## Appendix: Saturation of pair gettering at finite dopant concentration

A doped layer getters a dissolved metal when metal atoms bind to dopant atoms as pairs. Each pair uses up one dopant atom, so the binding capacity falls as the metal load rises. This appendix derives the pair concentration at any load, its upper bound, and the condition under which the dilute enhancement $1+KN$ applies.

### 1. Conventions and premises

The layer is uniform, with volume $V$ and temperature $T$. All concentrations are numbers per volume:

- $N$ is the total dopant concentration, paired and unpaired.
- $M$ is the total concentration of dissolved metal, paired and unpaired.
- $P$ is the concentration of pairs.
- $m=M-P$ is the concentration of unpaired metal, and $N-P$ that of unpaired dopant.

The pair constant $K$ has the dimension of a volume. $N$, $M$ and $K$ are positive and finite. The premises are these.

1. The dopant atoms are fixed on lattice sites. The metal atoms move among interstitial sites until pairing is in equilibrium. Precipitates and other traps are absent, so $N$ and $M$ are conserved.
2. There are $N_s$ interstitial sites per volume. Each dopant atom has $z$ equivalent adjacent sites, which it shares with no other dopant atom, and it binds at most one metal atom.
3. Moving a metal atom from a site away from all dopant atoms to a site beside an unpaired dopant atom lowers the free energy by $g$. The configurational entropy is not part of $g$; it is counted separately below. The value of $g$ does not depend on $M$ or $P$, which implies that the charge states of the unpaired partners stay the same at all loads considered. There is no other interaction.
4. The interstitial sites are sparsely used: $zN+M\ll N_s$.

### 2. The law of mass action

Let $n_d=NV$ be the number of dopant atoms, $n_m=MV$ the number of metal atoms, and $n_s=(N_s-zN)V$ the number of sites away from all dopant atoms. A state with $p$ pairs is built by choosing the $p$ paired dopant atoms, choosing one of $z$ sites beside each, and distributing the other $n_m-p$ metal atoms over the $n_s$ remote sites. Its statistical weight is

$$w(p)=\binom{n_d}{p}\,z^{p}\binom{n_s}{n_m-p}\,e^{pg/k_BT}. \tag{1}$$

The ratio of successive weights follows from the ratios of the binomial coefficients:

$$\frac{w(p+1)}{w(p)}=z\,e^{g/k_BT}\,\frac{(n_d-p)(n_m-p)}{(p+1)(n_s-n_m+p+1)}. \tag{2}$$

As $p$ grows, both factors in the numerator fall and both factors in the denominator rise. The ratio therefore decreases steadily, and the weight has a single maximum where the ratio passes through 1. For a macroscopic layer this maximum gives the equilibrium number of pairs. Setting the ratio to 1, dividing the numbers by $V$ and letting $V$ grow at fixed concentrations removes the added ones:

$$\frac{P}{(N-P)(M-P)}=\frac{z\,e^{g/k_BT}}{N_s-zN-M+P}. \tag{3}$$

The denominator on the right differs from $N_s$ by less than $zN+M$. By premise 4 it is replaced by $N_s$, which gives

$$P=K(N-P)(M-P),\qquad K=\frac{z}{N_s}\,e^{g/k_BT}. \tag{4}$$

The steps below use equation (4) with constant $K$.

### 3. The pair concentration

Dividing equation (4) by $K$ and collecting powers of $P$ gives

$$q(P)\equiv P^2-BP+NM=0,\qquad B=N+M+\frac1K. \tag{5}$$

The discriminant is

$$D^2=B^2-4NM=(N-M)^2+\frac{2(N+M)}{K}+\frac{1}{K^2}>0, \tag{6}$$

so there are two distinct real roots, $(B\pm D)/2$ with $D>0$.

To select the physical root, write $L=\min(N,M)$ and $H=\max(N,M)$. Neither partner can have a negative unpaired concentration, so $0\le P\le L$. At the ends of this interval

$$q(0)=NM>0,\qquad q(L)=L^2-\left(L+H+\frac1K\right)L+LH=-\frac{L}{K}<0. \tag{7}$$

The parabola $q$ opens upward. It thus has one root between $0$ and $L$ and the other above $L$. The physical root is the smaller one:

$$\boxed{P=\frac{1}{2}\left[N+M+\frac1K-\sqrt{\left(N+M+\frac1K\right)^2-4NM}\,\right]} \tag{8}$$

Multiplying and dividing by $B+D$ gives the equivalent form

$$P=\frac{2NM}{B+D}, \tag{9}$$

which avoids the subtraction of nearly equal numbers at small $M$.

### 4. The upper bound

The sign change in equation (7) proves the strict inequality

$$P<\min(N,M). \tag{10}$$

The bound is approached for strong binding. As $K\to\infty$ at fixed $N$ and $M$, equation (6) gives $D\to|N-M|$, and hence

$$P\to\frac{N+M-|N-M|}{2}=\min(N,M). \tag{11}$$

In this limit the scarcer partner is fully paired.

The approach to saturation at fixed $K$ is described by the occupied fraction of the dopant, $f=P/N$. Equation (4) reads $f=Km(1-f)$, so

$$f=\frac{Km}{1+Km},\qquad m=\frac{f}{K(1-f)}. \tag{12}$$

Adding the paired metal $fN$ to the unpaired metal $m$ gives the total load that belongs to a given occupied fraction:

$$M=fN+\frac{f}{K(1-f)}. \tag{13}$$

Both terms increase with $f$, so $f$ increases with $M$. Setting $f=1/2$ gives the load at which half the dopant is occupied:

$$M_{1/2}=\frac N2+\frac1K. \tag{14}$$

### 5. The enhancement and its dilute limit

The enhancement $S$ is defined as the ratio of total to unpaired metal in the layer. Since $M=m+P$ and $P=K(N-P)m$,

$$S\equiv\frac{M}{m}=1+K(N-P)=1+KN(1-f). \tag{15}$$

Inserting equation (8) gives the closed form

$$S=\frac12\left[1+K(N-M)+KD\right]. \tag{16}$$

For $M\to0$, equation (6) gives $D\to N+1/K$, and the enhancement tends to its dilute value

$$S_0=1+KN. \tag{17}$$

Because $f$ increases with $M$, $S$ falls as the load rises.

$S$ measures pairing within the layer. If an adjoining region contains metal at concentration $m_r$, all of it unpaired, then the concentration ratio between the layer and that region is

$$\frac{M}{m_r}=S\,\frac{m}{m_r}. \tag{18}$$

The ratio equals $S$ when the unpaired metal has the same concentration on both sides.

#### The condition on the load

Define the reduced load

$$\mu=\frac{M}{N+1/K}. \tag{19}$$

Equation (13) turns it into

$$\mu=f\,\frac{N+\dfrac{1}{K(1-f)}}{N+\dfrac1K}. \tag{20}$$

Since $0<f<1$, the fraction multiplying $f$ is larger than 1 and smaller than $1/(1-f)$. Therefore $f<\mu<f/(1-f)$. Solving the second inequality for $f$ gives bounds on both sides:

$$\frac{\mu}{1+\mu}<f<\mu. \tag{21}$$

For $\mu\gg1$ the lower bound drives $f$ towards 1. The pair concentration then approaches $N$, and the dopant is saturated.

The dilute law replaces the pair part of the enhancement, $S-1=KN(1-f)$, by $S_0-1=KN$. Relative to $KN$, the error is

$$\frac{S_0-S}{S_0-1}=f. \tag{22}$$

By equation (21), this error is small if and only if $\mu\ll1$. The condition for the dilute pair part is thus

$$M\ll N+\frac1K. \tag{23}$$

For the whole enhancement, the error relative to $S_0$ is

$$\delta=\frac{S_0-S}{S_0}=\theta f,\qquad \theta=\frac{KN}{1+KN}. \tag{24}$$

Because $\theta<1$, condition (23) is sufficient here too. Whether it is necessary depends on $KN$:

- If $KN\ge1$, then $\theta\ge1/2$ and $f\le2\delta$. A small $\delta$ requires a small $f$, and hence condition (23).
- If $KN\ll1$, then $\delta<\theta<KN$ at every load. The whole enhancement stays close to 1 even when condition (23) is violated, because pairing contributes little to it.

The first correction at small load follows from equation (9). With $D\to N+1/K$ in the denominator, $P=\theta M$ to first order in $M$, and therefore

$$S=S_0\left[1-\theta\mu+O(\mu^2)\right]. \tag{25}$$

### 6. Illustration: Fe–Ga pairs in gallium-doped silicon

Consider a model layer of gallium-doped silicon at 150 °C, that is $T=$ 423.15 K, with $N=$ 10¹⁶ cm$^{-3}$. The metal is interstitial iron. The model assumes $z=$ 4 equivalent sites beside each gallium atom, an interstitial site density $N_s=$ 5 × 10²² cm$^{-3}$, and a binding free energy $g=$ 0.6 eV. The numbers below are results of this model.

Unpaired iron is assumed to be singly positive, unpaired gallium singly negative, and the pair neutral. With hole concentration $p_h$ and electron concentration $n_e$, charge neutrality then gives

$$p_h-n_e=(N-P)-(M-P)=N-M. \tag{26}$$

The three iron loads chosen lie below $N$, so holes outnumber electrons in each case.

Equation (4) gives $K=$ 1.12 × 10⁻¹⁵ cm$^3$ and $1/K=$ 8.93 × 10¹⁴ cm$^{-3}$. Hence $KN=$ 11.2, and the dilute enhancement is $S_0=$ 12.2. At the highest load, $(zN+M)/N_s$ is 9.6 × 10⁻⁷, in accord with premise 4. Equations (9), (15) and (19) then give the following values.

| $M$ (cm$^{-3}$) | $\mu$ | $P$ (cm$^{-3}$) | $m$ (cm$^{-3}$) | $f$ | $S$ |
|---|---|---|---|---|---|
| 10¹³ | 9.18 × 10⁻⁴ | 9.18 × 10¹² | 8.20 × 10¹¹ | 9.18 × 10⁻⁴ | 12.2 |
| 10¹⁵ | 0.0918 | 9.11 × 10¹⁴ | 8.95 × 10¹³ | 0.0911 | 11.2 |
| 8 × 10¹⁵ | 0.734 | 6.41 × 10¹⁵ | 1.59 × 10¹⁵ | 0.641 | 5.02 |

At the lowest load less than one hundredth of the gallium is paired, and the dilute law overstates the pair part of the enhancement by that same small fraction of $KN$. The highest load exceeds the half-occupation load $M_{1/2}=$ 5.89 × 10¹⁵ cm$^{-3}$ from equation (14), and the enhancement has fallen below half its dilute value. The dilute law would predict an unpaired iron concentration $M/S_0=$ 6.56 × 10¹⁴ cm$^{-3}$ at this load. The saturating law gives a value larger by the factor $S_0/S=$ 2.43.

The enhancement stays close to its dilute value at small iron loads and has dropped to 6.60 at the half-occupation load $M_{1/2}$. The curves show $S$ from the saturating law and from the first-order correction in equation (25) against the total iron concentration $M$, for the model layer at 150 °C with $N=$ 10¹⁶ cm$^{-3}$ and $g=$ 0.6 eV. The first-order correction follows the initial decrease but falls below the saturating law at higher loads.

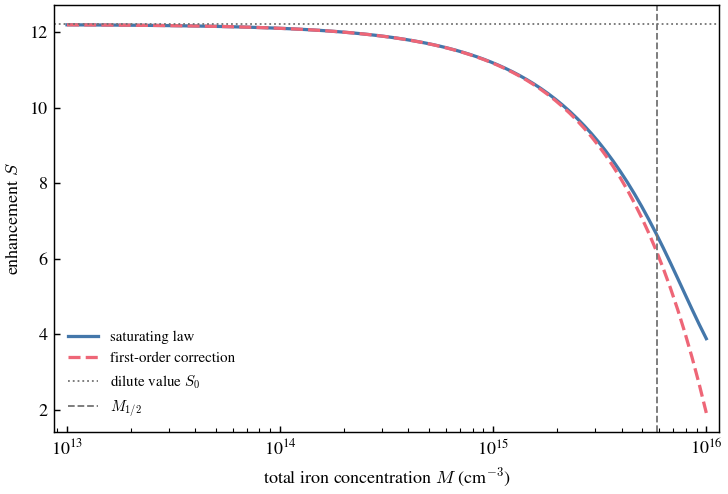

